# How ozone production responds to NO and propene: the Kleinman sensitivities

## The question and the answer

A chamber holds propene, NO and NO₂ in air under light. Let $P$ be the rate of ozone production, $N=[\mathrm{NO}]$ and $V=[\mathrm{C_3H_6}]$. The two quantities sought are the logarithmic sensitivities

$$S_N=\left(\frac{\partial\ln P}{\partial\ln N}\right)_{V},\qquad S_V=\left(\frac{\partial\ln P}{\partial\ln V}\right)_{N}.$$

A sensitivity of 1 means that a small fractional change of the concentration produces the same fractional change of $P$. With $Q$ the rate at which light creates radicals, $L_N$ the rate at which radicals are lost to NO₂, and $x=L_N/Q$, the result is

$$S_N=\frac{1-\tfrac32x}{1-\tfrac12x},\qquad S_V=\frac{\tfrac12x}{1-\tfrac12x}.$$

Both derivatives are taken at fixed $Q$ and at a fixed ratio $\rho=[\mathrm{NO_2}]/[\mathrm{NO}]$. A change of $N$ therefore changes NO₂ by the same factor.

## The model chamber

The model contains these steps:

1. A source of strength $Q$ supplies OH.
2. OH adds to propene, and O₂ then adds to give an organic peroxy radical RO₂. The rate is $A=k_VV[\mathrm{OH}]$.
3. RO₂ + NO gives NO₂ and, after reaction with O₂, HO₂.
4. HO₂ + NO gives NO₂ and OH, which closes the chain.
5. OH + NO₂ gives HNO₃, at the rate $L_N=k_N\rho N[\mathrm{OH}]$.
6. Two peroxy radicals react to stable products. This removes radicals at the rate $L_R=2\kappa X^2$, where $X=[\mathrm{RO_2}]+[\mathrm{HO_2}]$.

The factor 2 in $L_R$ counts the two radicals removed per event, so $\kappa X^2$ is the rate of events.

Both peroxy radicals are given the same rate coefficient $k$ with NO. The rate at which they turn NO into NO₂ is then

$$P=kXN.$$

Photolysis of an NO₂ molecule frees an oxygen atom, which joins O₂ to form ozone. Each conversion in steps 3 and 4 is counted as one ozone molecule, so $P$ is the ozone production rate by convention. The consumption of ozone is not subtracted.

In a long chain, steps 3 and 4 run at the same rate to leading order. With equal coefficients, HO₂ is then half of $X$. The model keeps this share fixed, so OH is regenerated at the rate $P/2$.

The concentrations $N$ and $V$ are those at one moment, and the radicals are in steady state with them. The balances for OH and for $X$ are

$$Q+\frac P2=A+L_N,\qquad A=\frac P2+L_R.$$

Step 3 does not appear in the second balance, because it replaces one peroxy radical by another. Adding the two balances gives the radical budget

$$Q=L_N+L_R.$$

Hence $x$ lies between 0 and 1, and $L_R=(1-x)Q$.

## First derivation: solve for the rate, then differentiate

**Step 1: use the long chain.** A long chain means $P/2\gg Q$. Since $L_R\le Q$, the peroxy balance becomes $A=P/2$ to leading order, so

$$[\mathrm{OH}]=\frac{P}{2k_VV}.$$

The two losses can now be written in terms of $P$:

$$L_N=a\,\frac{PN}{V},\quad a=\frac{k_N\rho}{2k_V};\qquad L_R=b\,\frac{P^2}{N^2},\quad b=\frac{2\kappa}{k^2}.$$

**Step 2: make the budget dimensionless.** Define

$$g=\frac PN\sqrt{\frac bQ},\qquad s=\frac{aN^2}{V\sqrt{bQ}}.$$

Then $L_R=Qg^2$ and $L_N=Qsg$. The budget reduces to

$$g^2+sg=1.$$

**Step 3: solve it.** The positive root is

$$g=\sqrt{1+\frac{s^2}{4}}-\frac s2.$$

Put $s=2\sinh u$ with $u>0$. The square root becomes $\cosh u$, and

$$g=\cosh u-\sinh u=e^{-u},\qquad x=sg=1-g^2=1-e^{-2u}.$$

The production rate is therefore known explicitly:

$$P=N\sqrt{\frac Qb}\;e^{-u}.$$

**Step 4: differentiate.** From $\ln s=\ln(2\sinh u)$ follows $d\ln s=\coth u\,du$. Hence

$$\frac{d\ln g}{d\ln s}=-\frac{du}{d\ln s}=-\tanh u=-\frac{1-e^{-2u}}{1+e^{-2u}}=-\frac{x}{2-x}.$$

The variable $s$ is proportional to $N^2/V$, and $P$ is proportional to $Ng(s)$. The chain rule gives

$$S_N=1-\frac{2x}{2-x}=\frac{2-3x}{2-x},\qquad S_V=\frac{x}{2-x}.$$

Division of numerators and denominators by 2 gives the stated forms.

## Second derivation: linear response of the radical balances

This route does not solve for $P$. It starts from the two steady-state balances with a chain of finite length, finds how they respond to a small disturbance, and takes the long-chain limit last.

**Step 1: name the small changes.** Let $n,v,o,p$ be the small changes of $\ln N,\ln V,\ln[\mathrm{OH}],\ln P$. Because $X=P/(kN)$, the change of $\ln X$ is $p-n$. The rates respond as follows:

- $A$ changes by $A(o+v)$.
- $L_N$ changes by $L_N(o+n)$.
- $L_R$ changes by $2L_R(p-n)$.

**Step 2: disturb both balances.** With $Q$ fixed,

$$\frac P2p=A(o+v)+L_N(o+n),$$

$$A(o+v)=\frac P2p+2L_R(p-n).$$

**Step 3: scale by the chain rate.** Define

$$\varepsilon=\frac{2Q}{P},\qquad \alpha=\frac{2A}{P}=1+\varepsilon(1-x).$$

The number $1/\varepsilon=P/(2Q)$ is the number of chain cycles per radical supplied. Division by $P/2$ and the identity $\alpha+\varepsilon x=1+\varepsilon$ give

$$\begin{pmatrix}1+\varepsilon&-1\\ \alpha&-1-2\varepsilon(1-x)\end{pmatrix}\begin{pmatrix}o\\p\end{pmatrix}=\begin{pmatrix}-\alpha v-\varepsilon xn\\-\alpha v-2\varepsilon(1-x)n\end{pmatrix}.$$

**Step 4: solve by Cramer's rule.** The determinant of the matrix is $-\varepsilon D$, with

$$D=x+2(1-x)(1+\varepsilon).$$

For $p$, the second column is replaced by the right-hand side. The determinant then becomes

$$-\varepsilon\alpha x\,v-\varepsilon\left[2(1-x)(1+\varepsilon)-\alpha x\right]n.$$

The common factor $-\varepsilon$ cancels in the quotient, and

$$S_N=\frac{2(1-x)(1+\varepsilon)-\alpha x}{D},\qquad S_V=\frac{\alpha x}{D}.$$

**Step 5: let the chain become long.** As $\varepsilon\to0$ at fixed $x$, $\alpha\to1$ and $D\to2-x$. The sensitivities become

$$S_N\to\frac{2-3x}{2-x},\qquad S_V\to\frac{x}{2-x},$$

in agreement with the first derivation.

The order of operations matters here. If $\varepsilon=0$ is inserted in the matrix equation, both rows state $o+v=p$, and the determinant vanishes. The fast chain fixes the ratio of OH to peroxy radicals, while the slow difference between the rows, which is the radical budget, fixes their amount.

## Reading the result

**Few radicals lost to NO₂.** As $x\to0$, $(S_N,S_V)\to(1,0)$. Production follows NO, and a small change of propene has no first-order effect.

**Nearly all radicals lost to NO₂.** As $x\to1$, $(S_N,S_V)\to(-1,1)$. Added NO then lowers production, and added propene raises it. The finite-chain formulas give the same two pairs of limits at any fixed $\varepsilon$.

**Equal sensitivities.** The condition $1-\tfrac32x=\tfrac12x$ gives $x=\tfrac12$. Both sensitivities are then $\tfrac13$.

**The ozone ridge.** At fixed $V$, production is stationary in $N$ when $S_N=0$, which gives $x=\tfrac23$. The relation $x=1-e^{-2u}$ shows that $x$ rises with $s$, hence with $N$. Since

$$\frac{dS_N}{dx}=-\frac{4}{(2-x)^2}<0,$$

$S_N$ passes from positive to negative as $N$ increases, and the stationary point is a maximum. At the ridge $g^2=\tfrac13$ and $s=x/g=2/\sqrt3$, so

$$N_{\text{ridge}}=\left(\frac{2V\sqrt{bQ}}{\sqrt3\,a}\right)^{1/2}.$$

The NO concentration at the ridge grows as the square root of the propene concentration. Between $x=\tfrac12$ and $x=\tfrac23$, more NO still raises production, but the sensitivity to propene is the larger one.

The sensitivity to NO, $S_N$, is compared with the sensitivity to propene, $S_V$, in the long-chain limit as the fraction $x$ of radicals lost to NO₂ grows. $S_N$ falls while $S_V$ rises, and the curves cross at $x=\tfrac12$, before $S_N$ changes sign at the ridge, $x=\tfrac23$.

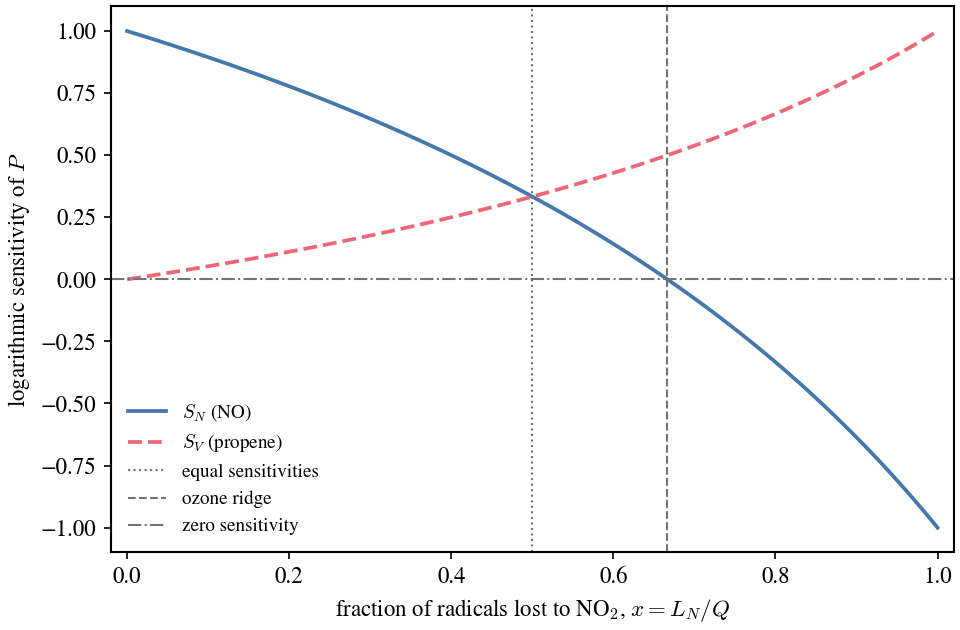

**A check on the pair.** The two long-chain results satisfy

$$S_N+2S_V=1.$$

This follows directly from $P\propto Ng(N^2/V)$: if $N$ is multiplied by a factor and $V$ by its square, $s$ stays fixed and $P$ grows by the first factor.

**Shift by a finite chain.** Setting $S_N=0$ in the finite-chain formula and expanding to first order in $\varepsilon$ puts the ridge at $x=\tfrac23+\tfrac{4}{27}\varepsilon$. The condition $S_N=S_V$ similarly gives $x=\tfrac12+\tfrac18\varepsilon$.

## A worked model chamber

All parameters in this paragraph are assumed values of a model chamber. The rate coefficients are $k_V$ = 3 × 10⁻¹¹ cm³/s, $k_N$ = 10⁻¹¹ cm³/s, $k$ = 8 × 10⁻¹² cm³/s and $\kappa$ = 4 × 10⁻¹² cm³/s. The source is $Q$ = 2 × 10⁶ cm⁻³ s⁻¹, the ratio is $\rho$ = 3, and the propene concentration is $V$ = 10¹² cm⁻³.

These values give $a$ = 0.500 and $b$ = 1.25 × 10¹¹ s/cm³. The long-chain ridge lies at $N$ = 3.40 × 10¹⁰ cm⁻³.

The first table uses the explicit solution of the first derivation at three chosen NO concentrations.

| $N$ (cm⁻³) | $x$ | $P$ (cm⁻³ s⁻¹) | $S_N$ | $S_V$ |
|---|---|---|---|---|
| 10¹⁰ | 0.0951 | 3.80 × 10⁷ | 0.900 | 0.0499 |
| 3 × 10¹⁰ | 0.582 | 7.76 × 10⁷ | 0.179 | 0.410 |
| 10¹¹ | 0.990 | 3.96 × 10⁷ | −0.961 | 0.981 |

The second row lies between equal sensitivity and the ridge: both sensitivities are positive, and $S_V$ is larger. The third row lies beyond the ridge, where $S_N$ is negative.

For a finite chain, put $\lambda=k_N\rho N/(k_VV)=2aN/V$. Then $L_N=\lambda A=\lambda(P/2+L_R)$, and the budget becomes

$$(1+\lambda)\frac{bP^2}{N^2}+\frac{\lambda P}{2}=Q.$$

Its positive root is

$$P=\frac{2Q}{\lambda/2+\sqrt{\lambda^2/4+4(1+\lambda)bQ/N^2}}.$$

With this $P$, $x=1-bP^2/(N^2Q)$ and $\varepsilon=2Q/P$ enter the finite-chain sensitivities.

| $N$ (cm⁻³) | Cycles $1/\varepsilon$ | $x$ | $S_N$ | $S_V$ |
|---|---|---|---|---|
| 10¹⁰ | 9.47 | 0.104 | 0.896 | 0.0544 |
| 3 × 10¹⁰ | 19.2 | 0.589 | 0.181 | 0.414 |
| 10¹¹ | 9.89 | 0.990 | −0.958 | 0.980 |

The sign of $S_N$ has a direct consequence. Starting from the third NO concentration, a cut of NO by one tenth, with NO₂ cut in proportion, raises the long-chain $P$ by 10.6 percent. The local power law $P\propto N^{S_N}$ predicts 10.7 percent.

## What each route assumes

**Both routes** assume:

- radicals in steady state, with $Q$ independent of $N$ and $V$;
- a fixed ratio $\rho$ and constant rate coefficients;
- loss of radicals to NOx by OH + NO₂ alone;
- peroxy loss quadratic in $X$, with a fixed HO₂ share of one half.

The ridge depends on how NO₂ changes with NO. If NO₂ is held constant while NO varies, $L_N$ no longer contains $N$ explicitly. The disturbed long-chain budget at fixed $V$ is then $xp+2(1-x)(p-n)=0$, which gives

$$\left(\frac{\partial\ln P}{\partial\ln N}\right)_{V,[\mathrm{NO_2}]}=\frac{2(1-x)}{2-x}.$$

This is positive for every $x<1$, so the maximum in $N$ disappears.

**The first route** assumes a long chain at the outset, when it replaces $A$ by $P/2$. It also needs a budget that can be solved for $P$. In return it gives the rate itself and the position of the ridge in concentration units.

**The second route** assumes small disturbances about a steady state and a nonzero determinant. The determinant is nonzero for $0<x<1$ and $\varepsilon>0$, because $D$ is then positive. The long chain enters as the final limit, so this route also gives the sensitivities at finite chain length. It needs $x$ and $\varepsilon$ as inputs and does not supply $P$.